The one-electron bond in H₂⁺ from two basis functions

One nonrelativistic electron moves between two fixed nuclei of charge Z, a distance R apart. In atomic units (bohr, hartree) its Hamiltonian is −½∇² − Z/r₁ − Z/r₂, where r₁ and r₂ are the distances to the nuclei. The total energy is the electronic energy plus nuclear repulsion, E = E_el + Z²/R.

Use the spheroidal coordinates ξ = (r₁ + r₂)/R ≥ 1 and η = (r₁ − r₂)/R, with −1 ≤ η ≤ 1. For a real, axially symmetric ψ,

dV = (πR³/4)(ξ² − η²) dξ dη,
1/r₁ + 1/r₂ = 4ξ/[R(ξ² − η²)],
|∇ψ|² = 4[(ξ² − 1)(∂ψ/∂ξ)² + (1 − η²)(∂ψ/∂η)²]/[R²(ξ² − η²)].

The general energy

The James trial function is ψ = exp(−αξ)(1 + βη²), with α > 0 and β real. The volume element cancels the denominators above, leaving products of one-dimensional integrals. Define Aₙ = ∫ξⁿ exp(−2αξ) dξ and Cₙ = ∫ηⁿ(1 + βη²)² dη over the full coordinate ranges:

A₀ = exp(−2α)/(2α), A₁ = A₀[1 + 1/(2α)],
A₂ = aA₀, where a = 1 + 1/α + 1/(2α²),
C₀ = 2(1 + 2β/3 + β²/5), C₂ = 2(1/3 + 2β/5 + β²/7).

The kinetic energy ½∫|∇ψ|² dV also needs ∫(1 − η²)(2βη)² dη = 16β²/15. Adding the attraction and dividing by the norm gives

E_el = {(2/R²)[α²(A₂ − A₀)C₀ + 16β²A₀/15] − (4Z/R)A₁C₀}/(A₂C₀ − A₀C₂).  (1)

The two-function model

At fixed α, ψ is a combination of exp(−αξ)/√2 and √(5/2) P₂(η) exp(−αξ), where P₂ = (3η² − 1)/2. With the common factor πR³A₀/4 removed, the Hamiltonian matrix H is diagonal in this basis, and the overlap matrix S supplies the coupling:

H₁₁ = u = (2α + 1)[1/R² − 2Z/(αR)], H₂₂ = w = u + 12/R²,
S₁₁ = a − 1/3, S₂₂ = a − 11/21, S₁₂ = −2/(3√5).

The condition det(H − E_el S) = 0 is quadratic. With D = S₁₁S₂₂ − 4/45, which is positive because a > 1, and B = uS₂₂ + wS₁₁, its lower root is

E_el = [B − √(B² − 4Duw)]/(2D).  (2)

Write the eigenfunction as exp(−αξ)(1 + gP₂). For E_el ≠ 0 and g ≠ 2, the first row of the eigenvalue equation gives

g = (15/2)(S₁₁ − u/E_el), β = 3g/(2 − g).  (3)

Numbers for H₂⁺

Take Z = 1 and R = 2 bohr. The first function alone (β = 0) has E_el = u/S₁₁, which is lowest at α = 1.33 and gives E = -0.5798 hartree.

With both functions, minimising (2) numerically over α and applying (3) gives

α = 1.35, β = 0.448,
E_el = -1.1024 hartree, E = -0.6024 hartree.

Between the nuclei ξ = 1, so the first function is constant along the bond. The second makes the amplitude at each nucleus 1 + β = 1.45 times that at the midpoint and lowers the energy by 0.616 eV.

Comparison with the general statement

Inserting these α and β into (1) returns E_el = -1.1024 hartree, and both partial derivatives vanish there. The two-function model thus reproduces the James optimum.

By the variational principle, E is an upper bound on the ground-state energy at this R. A hydrogen atom and a distant proton have energy −1/2 hartree, so H₂⁺ with fixed nuclei is bound by at least 2.786 eV.

A minimum near R = 2 bohr marks the bond in both curves of E against R, drawn for Z = 1 with α optimised anew at each distance. The gap between them, the energy gained from the second function, widens as the bond stretches. At the largest distances shown, the first function alone gives an energy above the −1/2 hartree of the separated atom and proton, while the two-function model still binds.

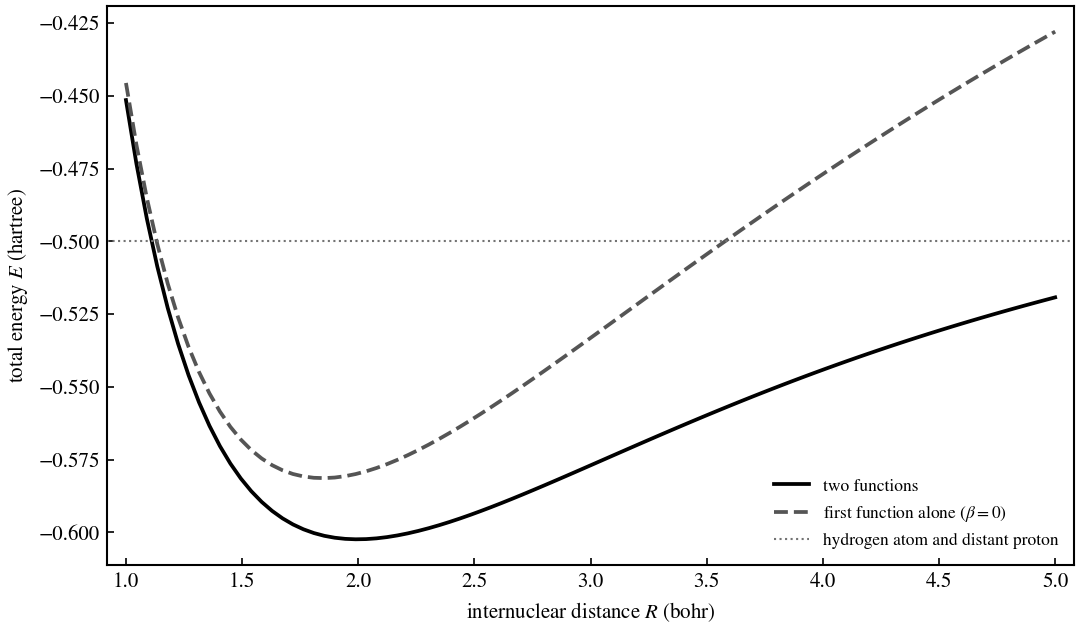

In (1), R²E_el depends on Z and R through the product ZR alone. Equal ZR therefore gives equal optimal parameters, and

E_el(Z, R) = Z² E_el(1, ZR).

At fixed ZR the electronic energy scales as Z², but the repulsion scales as Z³. For He₂³⁺ (Z = 2) at R = 1 bohr, the same α and β give E = -0.4095 hartree, above the −2 hartree of separated He⁺ and He²⁺.